Triplet instability of the Hubbard dimer and the spin-projected diradical index

1. Statement

Model. Two electrons occupy two equivalent, real, orthonormal site orbitals a and b. The Hamiltonian is

H = −t Σσ (aσ† bσ + bσ† aσ) + U D,   D = n_a↑ n_a↓ + n_b↑ n_b↓.   (1)

Here aσ† and bσ† create an electron of spin σ = ↑ or ↓, the n are occupation numbers, D counts doubly occupied sites, and U > 0 is the on-site repulsion. The site energy is the zero of energy, and spin is measured in units of ħ. Reversing the sign of b reverses the sign of t, so t > 0 is taken; in the opposite phase convention t is to be read as |t|. The one-electron part h of the Hamiltonian has the eigenvectors

g = (a + b)/√2,   u = (a − b)/√2,

with energies −t and +t. They are the HOMO and the LUMO of the model.

Definitions. The symbol |v,w⟩ denotes the Slater determinant with an ↑ electron in the orbital v and a ↓ electron in the orbital w:

|v,w⟩ = [v(1)w(2) ↑↓ − w(1)v(2) ↓↑]/√2.   (2)

An unrestricted Hartree–Fock (UHF) determinant |p,q⟩ has two independent normalised orbitals, with overlap T = |⟨p|q⟩|. A restricted (RHF) determinant has p = q. Natural orbitals and their occupations are the eigenvectors and eigenvalues of the spin-summed one-particle density matrix. The diradical index y is the smaller natural occupation of the normalised singlet component of the lowest UHF determinant. A closed shell has y = 0, and two singly occupied natural orbitals give y = 1.

Instability. For U ≤ 2t the lowest determinant is the RHF determinant |g,g⟩, with

E_RHF = −2t + U/2,   (3)

T = 1 and y = 0. For U > 2t it is unstable against an admixture of the triplet.

Broken-symmetry solution. For U > 2t the lowest determinant has

T = 2t/U,   E_BS = −2t²/U.   (4)

The spin populations n↑ − n↓ on a and b are m and −m, with m = ±√(1 − T²). The two signs belong to two solutions of equal energy. The natural orbitals are g and u, and

n_g = 1 + T,   n_u = 1 − T,   ⟨S²⟩ = 1 − T².   (5)

Spin projection. The singlet has the weight W = (1 + T²)/2 in this determinant. Removing the triplet component and renormalising gives

y = 1 − 2T/(1 + T²) = (U − 2t)²/(U² + 4t²),   (6)

and the energy of the projected state is

E_P = E_BS/W = −4t²U/(U² + 4t²).   (7)

2. First derivation: variation of the wave function and expansion in configurations

Energy of a determinant. Let p and q have the site coefficients p_a, p_b and q_a, q_b. The two electrons have opposite spins, so there is no exchange term, and

E = −2t Re(p_a* p_b) − 2t Re(q_a* q_b) + U(|p_a|²|q_a|² + |p_b|²|q_b|²).

Replacing each coefficient by its modulus leaves the repulsion unchanged and does not raise the hopping terms. The minimum can therefore be sought among real, non-negative coefficients. All such pairs of orbitals are covered by

p = cos(θ + χ) g + sin(θ + χ) u,
q = cos(θ − χ) g − sin(θ − χ) u,

with |θ + χ| ≤ π/4 and |θ − χ| ≤ π/4. These bounds imply |θ| ≤ π/4, so the overlap ⟨p|q⟩ = cos 2θ is non-negative and equals T.

The one-electron energies of p and q are −t cos 2(θ + χ) and −t cos 2(θ − χ). Their populations on site a are [1 + sin 2(θ + χ)]/2 and [1 − sin 2(θ − χ)]/2, and those on site b follow by reversing the signs of the sines. Hence

E = −t[cos 2(θ + χ) + cos 2(θ − χ)] + (U/2)[1 − sin 2(θ + χ) sin 2(θ − χ)].

The sum of the cosines is 2 cos 2θ cos 2χ, and the product of the sines is sin²2θ − sin²2χ. This gives

E(θ, χ) = −2t cos 2θ cos 2χ + (U/2)(cos²2θ + sin²2χ).   (8)

The restricted determinants are those with θ = 0. The lowest of them has χ = 0, which is |g,g⟩ with the energy (3).

Stability. To second order in the angles,

E = E_RHF + 2(2t − U)θ² + 2(2t + U)χ².   (9)

To first order the determinant is

|p,q⟩ = |g,g⟩ + θ(|u,g⟩ − |g,u⟩) + χ(|u,g⟩ + |g,u⟩).

By (2), the combination that multiplies χ has a symmetric spatial factor and the spin factor ↑↓ − ↓↑, so it is a singlet. The combination that multiplies θ is √2 times the normalised state

Φ₁ = (|u,g⟩ − |g,u⟩)/√2 = ½ [a(1)b(2) − b(1)a(2)] (↑↓ + ↓↑),

which is the triplet with M_S = 0. In (9) the singlet direction has positive curvature for every U > 0. The curvature in the triplet direction changes sign at U = 2t, and beyond that value the RHF determinant is a saddle point. This is the triplet instability.

Minimum. Since cos 2θ ≥ 0, both terms of (8) take their lowest values at χ = 0 for any fixed θ. What remains is a parabola in the overlap:

E(T) = −2tT + (U/2)T² = (U/2)(T − 2t/U)² − 2t²/U,   0 ≤ T ≤ 1.   (10)

For U ≤ 2t the vertex lies at or beyond the end of the interval, and the minimum is the RHF determinant at T = 1. For U > 2t the vertex lies inside the interval, which proves (4).

Occupations. Write c = cos θ and s = sin θ, so that

p = cg + su,   q = cg − su,   c² = (1 + T)/2,   s² = (1 − T)/2.   (11)

The spin population on a is p_a² − q_a² = sin 2θ = ±√(1 − T²), and that on b is its negative. In the spin-summed density matrix the cross terms cancel:

|p⟩⟨p| + |q⟩⟨q| = 2c² |g⟩⟨g| + 2s² |u⟩⟨u|.

The natural occupations are therefore 1 + T and 1 − T.

Spin content. A determinant is linear in each of its orbitals, so (11) gives

|p,q⟩ = c²|g,g⟩ − s²|u,u⟩ + √2 sc Φ₁.   (12)

The first two terms are closed shells and hence singlets. The triplet weight is 2s²c² = (1 − T²)/2, and the singlet weight is W = c⁴ + s⁴ = (1 + T²)/2. The eigenvalue of S² is 0 for the singlet and 2 for the triplet. Thus ⟨S²⟩ is twice the triplet weight, 1 − T², which completes (5).

Projection. Deleting Φ₁ from (12) and renormalising leaves

Φ₀ = (c²|g,g⟩ − s²|u,u⟩)/√(c⁴ + s⁴).   (13)

The two determinants differ in two spin orbitals, so no one-electron operator connects them. The density matrix of Φ₀ is then diagonal in g and u. Because s² ≤ c², the smaller occupation is that of u, and it is twice the weight of the doubly excited configuration:

y = 2s⁴/(c⁴ + s⁴) = (1 − T)²/(1 + T²) = 1 − 2T/(1 + T²).

Inserting T = 2t/U gives the second form of (6).

The triplet Φ₁ has one electron in g and one in u, so its one-electron energy is −t + t = 0. It contains no doubly occupied site, so its repulsion energy is zero as well. H does not connect states of different total spin, and the energy of (12) is the weighted mean E_BS = W E_P + (1 − W)·0. This proves (7).

3. Second derivation: self-consistent density matrices and averaging over spin rotations

Mean field. Let τx, τy, τz be the Pauli matrices in the site basis (a, b), so that h = −tτx. The density matrix of the single electron of spin σ is a projector of rank one. It can be written

Pσ = (1 + rσ·τ)/2,

with a real unit vector rσ = (Xσ, Yσ, Zσ). The populations of a and b are (1 + Zσ)/2 and (1 − Zσ)/2. Wick's theorem for a determinant of fixed spin orientations gives ⟨n↑n↓⟩ = ⟨n↑⟩⟨n↓⟩ on each site, so

E = −t(X↑ + X↓) + (U/2)(1 + Z↑Z↓).   (14)

The Fock matrix of the ↑ electron is h plus U times the diagonal part of P↓:

F↑ = U/2 + B↑·τ,   B↑ = (−t, 0, UZ↓/2).   (15)

The same holds with the spins interchanged. At fixed P↓ the energy is tr(F↑P↑) plus a constant, and it is lowest when r↑ is antiparallel to B↑. The lowest determinant must therefore satisfy

r↑ = (2t, 0, −UZ↓)/√(4t² + U²Z↓²)   (16)

and the corresponding equation for r↓.

Solutions. Put m = Z↑ and m′ = −Z↓. The third components of the two equations read

m = f(m′),   m′ = f(m),   f(m) = Um/√(4t² + U²m²).

The function f is increasing. If m were greater than m′, then m′ = f(m) would be greater than f(m′) = m, a contradiction. The opposite inequality is excluded in the same way, so m′ = m. Each site then holds one electron on average, the spin populations are m and −m, and

m [1 − U/√(4t² + U²m²)] = 0.   (17)

The root m = 0 exists for every U. It has r↑ = r↓ = (1, 0, 0), which puts both electrons in g, and (14) gives the energy (3). A non-zero root requires √(4t² + U²m²) = U, that is

m² = 1 − 4t²/U²,

which has a solution with m ≠ 0 if and only if U > 2t. By (16) the vectors are then

r↑ = (X, 0, m),   r↓ = (X, 0, −m),   X = 2t/U.

Equation (14) gives E_BS = −4t²/U + (U/2)(4t²/U²) = −2t²/U. The difference E_RHF − E_BS = (U − 2t)²/(2U) is positive, so this solution is the lowest determinant throughout U > 2t.

Stability. The time-dependent Hartree–Fock equation sets iħ times the time derivative of Pσ equal to the commutator [Fσ, Pσ]. With a dot for the time derivative and the commutation rules of the Pauli matrices, it becomes ħṙσ = 2Bσ × rσ. Near the restricted solution X↑ = X↓ = 1 to first order, and

ħẎ↑ = 2tZ↑ + UZ↓,   ħŻ↑ = −2tY↑,

with a like pair for the other spin. The sums and the differences of the ↑ and ↓ variables decouple. They oscillate with angular frequencies given by

(ħω)² = 2t(2t + U) for Z↑ + Z↓,
(ħω)² = 2t(2t − U) for Z↑ − Z↓.   (18)

The difference Z↑ − Z↓ is the expectation value of twice the z component of the spin on a minus the spin on b. That operator is a component of a vector in spin space, so acting on a singlet it produces a triplet. For U > 2t the frequency of this triplet mode is imaginary, and the linearised equations have an exponentially growing solution.

Overlap, occupations and spin. Using X² + m² = 1,

T² = tr(P↑P↓) = (1 + r↑·r↓)/2 = (1 + X² − m²)/2 = X².

Hence T = 2t/U, which completes (4). The spin-summed density matrix is P↑ + P↓ = 1 + Tτx. The eigenvectors of τx are g and u, with eigenvalues +1 and −1, so the occupations are 1 ± T. For M_S = 0 one has ⟨S²⟩ = ⟨S₋S₊⟩, where S₊ = a↑†a↓ + b↑†b↓ and S₋ is its adjoint. Wick's theorem gives

⟨S²⟩ = tr[P↓(1 − P↑)] = 1 − T²,

which completes (5).

Projection as an integral. Let Ψ be the broken-symmetry determinant, Ψ_S its component of total spin S, and R(β) = exp(−iβS_y) a rotation of both spins about the y axis. Each Ψ_S has M_S = 0. For an operator O that does not act on spin, the rotation matrix of angular momentum theory gives

⟨Ψ|O R(β)|Ψ⟩ = Σ_S ⟨Ψ_S|O|Ψ_S⟩ L_S(cos β),

where L_S is the Legendre polynomial of degree S. The orthogonality of these polynomials isolates the singlet:

⟨Ψ₀|O|Ψ₀⟩ = ½ ∫₀^π ⟨Ψ|O R(β)|Ψ⟩ sin β dβ.   (19)

Because P↑ is real, its orbital p can be chosen real. Because P↓ = τx P↑ τx, the other orbital can be chosen as q = τx p, and then ⟨p|q⟩ = X = T. With μ = cos(β/2) and ν = sin(β/2), the rotation takes ↑ into μ↑ + ν↓ and ↓ into −ν↑ + μ↓. The overlap matrix between the occupied spin orbitals (p↑, q↓) and their rotated images has the elements

M₁₁ = M₂₂ = μ,   M₁₂ = −νT,   M₂₁ = νT.

The overlap of two Slater determinants is the determinant of this matrix:

⟨Ψ|R(β)|Ψ⟩ = μ² + ν²T².

Both μ² and ν² average to ½ under the integral in (19). Taking O = 1 therefore gives the singlet weight W = (1 + T²)/2.

Projected density matrix. For a one-electron operator O = o(1) + o(2), Löwdin's rule multiplies each matrix element of o between an original and a rotated spin orbital by the corresponding cofactor of M and sums the products. With o_pq = ⟨p|o|q⟩ and so on, the result is

⟨Ψ|O R(β)|Ψ⟩ = μ²(o_pp + o_qq) + ν²T(o_pq + o_qp).   (20)

For o = τy or τz both brackets vanish, since q = τx p and these matrices anticommute with τx. For o = τx one has o_pp = o_qq = T and o_pq = o_qp = 1, so (20) equals 2T at every angle. After division by W, the expectation value of τx(1) + τx(2) in the normalised singlet is 4T/(1 + T²). The density matrix has trace 2 and is fixed by these three expectation values:

ρ = 1 + [2T/(1 + T²)] τx.

Its smaller eigenvalue belongs to u and is y = 1 − 2T/(1 + T²). With T = 2t/U this is (6).

Projected energy. For two electrons D is the projector onto the states with both electrons on one site. These states are singlets, so DR(β) = D, and ⟨Ψ|D R(β)|Ψ⟩ = (1 − m²)/2 = T²/2. Adding the hopping term from (20) gives

⟨Ψ|H R(β)|Ψ⟩ = −2tT + UT²/2 = E_BS

at every angle. Equation (19) and division by W then give (7).

4. What each route assumes

Common premises. Both routes use the Hamiltonian (1): two electrons, two equivalent orthonormal orbitals, fixed t > 0 and U > 0, repulsion confined to one site, and no spin-dependent term. Both take as trial state a single determinant with one ↑ and one ↓ electron along a common axis. Both minimise the energy first and project afterwards, leaving the orbitals unchanged.

First route. It uses the variational principle and a parametrisation that contains the minimum over all such determinants. Instability means a negative curvature of the energy. The spin components are identified by inspection, which rests on the factorisation of a two-electron spin eigenstate into a spatial part and a spin part.

The steps from (11) to the occupations, ⟨S²⟩ and y(T) use neither t nor U. Any two real normalised orbitals with overlap 0 ≤ T < 1 take the form (11) if g and u are redefined as the normalised sum and difference of p and q. Equation (5) and the first form of (6) thus hold for every such two-electron determinant. The threshold, the relation T = 2t/U and the energies depend on (1).

Second route. It uses Wick's theorem, which requires a single determinant, and the self-consistency condition (16). That condition is necessary for a minimum, so all its solutions were found and their energies compared. Instability means a growing solution of the linearised time-dependent Hartree–Fock equation, which is an additional premise of this route. The projection requires M_S = 0 and operators that do not act on spin, and it needs no list of configurations. The equivalence of the sites enters through q = τx p.

The two meanings of instability agree: each value of (ħω)² in (18) is t times the corresponding coefficient in (9), so curvature and squared frequency change sign together.

5. Relation to the ground state of the model

Define the covalent and ionic singlets

Φ_cov = (|a,b⟩ + |b,a⟩)/√2,   Φ_ion = (|a,a⟩ + |b,b⟩)/√2.

Writing g and u in terms of a and b turns (13) into

Φ₀ = (Φ_cov + TΦ_ion)/√(1 + T²),   (21)

so T is the ratio of the ionic to the covalent amplitude. From (1),

HΦ_cov = −2tΦ_ion,   HΦ_ion = −2tΦ_cov + UΦ_ion.

The remaining singlet, (|a,a⟩ − |b,b⟩)/√2, has the energy U, and the triplet has the energy zero. The ground-state energy is therefore the negative root of E(E − U) = 4t²:

E₀ = [U − √(U² + 16t²)]/2.   (22)

Its eigenvector has the form (21), with T replaced by T₀ = −E₀/(2t) = 4t/[U + √(U² + 16t²)]. The smaller natural occupation of the ground state is then

y₀ = 1 − 2T₀/(1 + T₀²) = 1 − 4t/√(U² + 16t²).   (23)

Minimising after projection would give T₀, since the family (21) contains the ground state. Now T₀ is smaller than both 1 and 2t/U, and 1 − 2T/(1 + T²) decreases on 0 ≤ T ≤ 1. It follows that y < y₀ for every U > 0.

6. Example: two dangling bonds on a semiconductor surface

Let a and b be two equivalent dangling bonds at a fixed separation d, sharing two electrons. The model has an assumed repulsion U = 0.6 eV and an assumed hopping law t = t₀ exp(−d/λ), with the assumed values t₀ = 1.0 eV and λ = 0.4 nm. All numbers below belong to this model.

The condition U > 2t becomes d > d_c, where

d_c = λ ln(2t₀/U) = 0.482 nm.

Beyond this separation T = exp[−(d − d_c)/λ], and (6) becomes

y = 1 − 1/cosh[(d − d_c)/λ].

The index reaches ½ at d = d_c + λ arcosh 2 = 1.01 nm. Equations (4) to (7), (22) and (23) give the following values.

d (nm) | T | ⟨S²⟩ | y | y₀ | E_BS (meV) | E_P (meV) | E₀ (meV)
0.6 | 0.744 | 0.447 | 0.042 | 0.170 | −166 | −214 | −238
0.8 | 0.451 | 0.796 | 0.250 | 0.330 | −61.1 | −101 | −104
1.2 | 0.166 | 0.972 | 0.677 | 0.685 | −8.26 | −16.1 | −16.1
1.6 | 0.061 | 0.996 | 0.878 | 0.879 | −1.12 | −2.23 | −2.23

The triplet lies at zero, so −E₀ is the singlet–triplet gap of the model and −E_P is the projected UHF value of that gap. As d grows, T tends to zero, y and ⟨S²⟩ tend to 1, and the determinant becomes an equal mixture of singlet and triplet. In this limit E_P/E₀ tends to 1, while E_BS/E₀ tends to ½.

The index y stays at zero up to d_c = 0.482 nm, where the ground-state occupation y₀ has already reached 0.106. The figure shows both against d, together with ⟨S²⟩ of the lowest determinant, for U = 0.6 eV, t₀ = 1.0 eV and λ = 0.4 nm. Beyond the instability ⟨S²⟩ sets in linearly in d − d_c, whereas y starts quadratically and approaches y₀ from below.

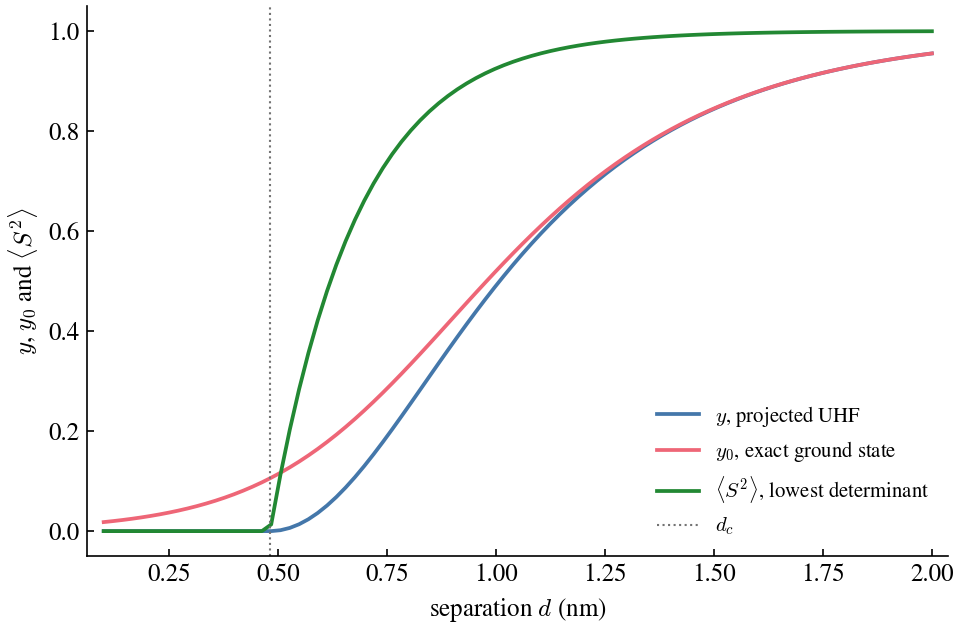

